# Deformation potentials from the phonon decay of a valley transition

An excited valley state in a Si/SiGe dot relaxes by emitting one acoustic phonon. The task is to infer the dilation potential $\Xi_d$ and the uniaxial potential $\Xi_u$ from mode-resolved decay data.

## The data

All readings below were made for this exercise and rounded as data are. The uncertainties are independent standard uncertainties.

| Quantity | Value | Uncertainty |
|---|---|---|
| Transition energy $E=\hbar\omega$ (meV) | 0.100 | 0.001 |
| In-plane transition dipole length $x$ (nm) | 1.00 | 0.02 |
| Decay rate into longitudinal phonons $\Gamma_L$ (1/s) | 4550 | 90 |
| Decay rate into transverse phonons $\Gamma_T$ (1/s) | 29900 | 600 |
| Longitudinal emission ratio $R$ | 1.8 | 0.1 |

Here $R$ is the longitudinal emission per solid angle at polar angle $\theta=\pi/4$, divided by that at $\theta=\pi/2$. Both directions have the same azimuth $\varphi$, with $\cos\varphi\neq0$, and $\theta$ is measured from the growth axis $z$.

## Premises and conventions

- The temperature is zero, so the phonon is emitted into the vacuum.
- Both $z$ valleys feel the same potential $H=\Xi_d\,\mathrm{Tr}\,\varepsilon+\Xi_u\,\varepsilon_{zz}$, where $\varepsilon_{ij}=\tfrac12(\partial_i u_j+\partial_j u_i)$.
- The phonon wavelength is long compared with the extent of both electron states.
- The dipole lies along $x$: $x=|\langle g|\hat x|e\rangle|$, and the $y$ and $z$ matrix elements vanish.
- The phonons are those of a homogeneous, isotropic solid with density $\rho$ and speeds $v_L$ and $v_T$.

For the speeds we take an assumed density of 2300 kg/m³ and the compiled silicon stiffnesses (Oses 2018) $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. The Voigt average replaces the cubic solid by an isotropic one:

$$\rho v_L^2=\frac{3C_{11}+2C_{12}+4C_{44}}{5},\qquad \rho v_T^2=\frac{C_{11}-C_{12}+3C_{44}}{5}.$$

This gives $v_L=$ 9050 m/s and $v_T=$ 5440 m/s. The potentials inferred below are therefore those of this model.

## From the coupling to the rate

**Polarisation.** A phonon with wave vector $\mathbf q$ and unit polarisation $\mathbf e$ has the displacement amplitude $\sqrt{\hbar/(2\rho V\omega)}$ in a volume $V$. Its strain gives a coupling proportional to $q\,D$, with $D=\Xi_d\,\hat{\mathbf q}\cdot\mathbf e+\Xi_u\,\hat q_z e_z$. Write $\mu=\cos\theta$. Then

$$D_L=\Xi_d+\Xi_u\mu^2,\qquad D_T^2=\Xi_u^2\,\mu^2(1-\mu^2).$$

The second expression belongs to the transverse mode polarised in the plane of $\mathbf q$ and $z$. The other transverse mode has $e_z=0$ and decouples.

**Dipole.** The states are orthogonal, so the constant term of $e^{-i\mathbf q\cdot\mathbf r}$ drops out. The linear term gives

$$|\langle g|e^{-i\mathbf q\cdot\mathbf r}|e\rangle|^2=q^2x^2\sin^2\theta\cos^2\varphi.$$

**Golden rule.** For each branch $s=L,T$,

$$\Gamma_s=\frac{2\pi}{\hbar}\int\frac{V\,d^3q}{(2\pi)^3}\,\frac{\hbar}{2\rho V\omega}\,q^4x^2D_s^2\sin^2\theta\cos^2\varphi\;\delta(\hbar\omega-\hbar v_sq).$$

The delta function sets $q=\omega/v_s$ and contributes $1/(\hbar v_s)$. The azimuthal integral is $\pi$. Hence

$$\Gamma_s=\frac{P}{v_s^7}\int_{-1}^{1}(1-\mu^2)D_s^2\,d\mu,\qquad P=\frac{\omega^5x^2}{8\pi\rho\hbar}.$$

The two polar integrals yield

$$\Gamma_L=\frac{P}{v_L^7}\left(\frac43\Xi_d^2+\frac8{15}\Xi_d\Xi_u+\frac4{35}\Xi_u^2\right),\qquad \Gamma_T=\frac{P}{v_T^7}\,\frac{16}{105}\,\Xi_u^2.$$

The total decay rate is $\Gamma=\Gamma_L+\Gamma_T$.

A change of $\omega$ or $x$ multiplies both rates by the same factor. Total rates at several known energies and dipole lengths thus fix one combination of the potentials. The split into modes supplies the second equation.

## Inversion

Define the reduced rates $G_s=\Gamma_sv_s^7/P$, which have the dimension of energy squared. The data give $G_L=$ 66.6 eV² and $G_T=$ 12.4 eV².

**Step 1: the uniaxial potential.** The data do not change when both potentials change sign together. We fix this freedom by the convention $\Xi_u>0$:

$$\Xi_u=\sqrt{\frac{105}{16}G_T}=\;\text{9.00 eV}.$$

**Step 2: the dilation potential.** Completing the square in the longitudinal equation gives

$$\Xi_d=-\frac{\Xi_u}{5}\pm\sqrt S,\qquad S=\frac34G_L-\frac{8}{175}\Xi_u^2.$$

Here $S=$ 46.3 eV², so there are two real candidates: 5.00 eV with the upper sign and −8.60 eV with the lower. Both reproduce the same two rates.

**Step 3: the choice of root.** The longitudinal emission per solid angle is proportional to $D_L^2\sin^2\theta\cos^2\varphi$, so

$$R=\frac12\left(1+\frac{\Xi_u}{2\Xi_d}\right)^2.$$

The upper root predicts 1.81, which agrees with the reading within its uncertainty. The lower root predicts 0.114, which misses the reading by 17 of its standard uncertainties. We keep the upper root.

The plot below shows the longitudinal emission per solid angle against $\theta$ for both roots, at fixed azimuth and $\Xi_u=$ 9.00 eV, with each curve divided by its value at $\theta=\pi/2$. At $\theta=\pi/4$ the upper root is close to its maximum and meets the reading, while the lower root emits only weakly there.

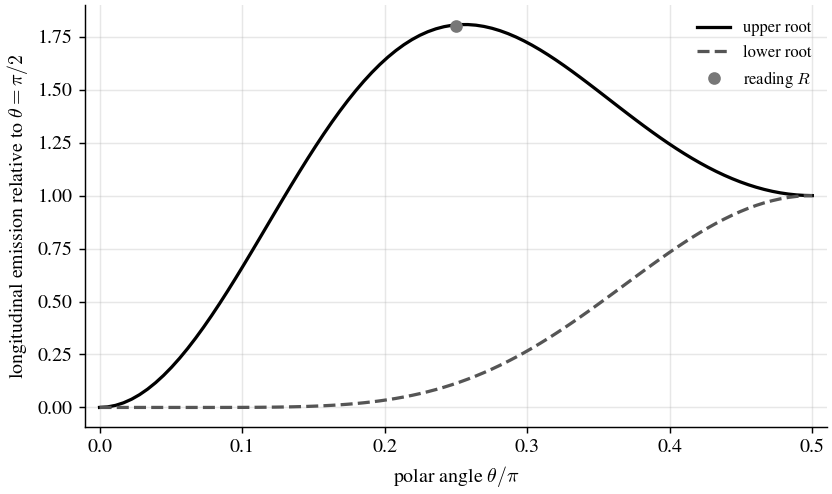

## How errors carry through

Let $\delta_L,\delta_T,\delta_x,\delta_E$ be small relative errors of $\Gamma_L,\Gamma_T,x,E$. Since $P\propto E^5x^2$, each reduced rate has the relative error $\delta_s-2\delta_x-5\delta_E$. The square root in step 1 halves this:

$$\frac{d\Xi_u}{\Xi_u}=\frac12\delta_T-\delta_x-\frac52\delta_E.$$

For $\Xi_d$, differentiate step 2 with respect to $G_L$. The logarithmic sensitivity is

$$k_L=\frac{3G_L}{8\,\Xi_d\sqrt S}.$$

Scaling both reduced rates by $\lambda$ scales both potentials by $\sqrt\lambda$. The sensitivity to $G_T$ is therefore $k_T=\tfrac12-k_L$, and

$$\frac{d\Xi_d}{\Xi_d}=k_L\delta_L+k_T\delta_T-\delta_x-\frac52\delta_E.$$

The data give $k_L=$ 0.735 and $k_T=$ −0.235. The negative $k_T$ means that an overestimated transverse rate lowers the inferred $\Xi_d$.

With relative standard uncertainties $r_L,r_T,r_x,r_E$ and the shared part $r_c^2=r_x^2+\tfrac{25}{4}r_E^2$, the linearised variances are

$$\left(\frac{u(\Xi_u)}{\Xi_u}\right)^2=\frac{r_T^2}{4}+r_c^2,\qquad \left(\frac{u(\Xi_d)}{\Xi_d}\right)^2=k_L^2r_L^2+k_T^2r_T^2+r_c^2.$$

| Inferred quantity | Value | Standard uncertainty |
|---|---|---|
| $\Xi_u$ (eV) | 9.00 | 0.30 |
| $\Xi_d$ (eV) | 5.00 | 0.18 |
| $\Xi_u/\Xi_d$ | 1.80 | 0.037 |

The energy makes the largest single contribution to both potential uncertainties, because its relative error enters with the factor 5/2.

The shared errors also correlate the two potentials. Their relative covariance is $\tfrac12k_Tr_T^2+r_c^2$, which gives a correlation coefficient of 0.82. In the ratio the shared errors cancel:

$$\frac{d(\Xi_u/\Xi_d)}{\Xi_u/\Xi_d}=k_L(\delta_T-\delta_L).$$

The assumed density acts in the same way. At fixed stiffness $v_s\propto\rho^{-1/2}$, so $G_s\propto\rho\,v_s^7\propto\rho^{-5/2}$. Both potentials scale as $\rho^{-5/4}$, and their ratio does not depend on $\rho$. The table's uncertainties hold at the stated density and stiffnesses.

## Closing the loop

Put the inferred pair back into

$$\Gamma=\frac{\omega^5x^2}{8\pi\rho\hbar}\left[\frac{\frac43\Xi_d^2+\frac8{15}\Xi_d\Xi_u+\frac4{35}\Xi_u^2}{v_L^7}+\frac{\frac{16}{105}\Xi_u^2}{v_T^7}\right].$$

The result is 34450 1/s, the sum of the two measured rates in the exercise. It corresponds to a lifetime of 0.0290 ms, and the transverse branch carries a fraction 0.868 of the decay.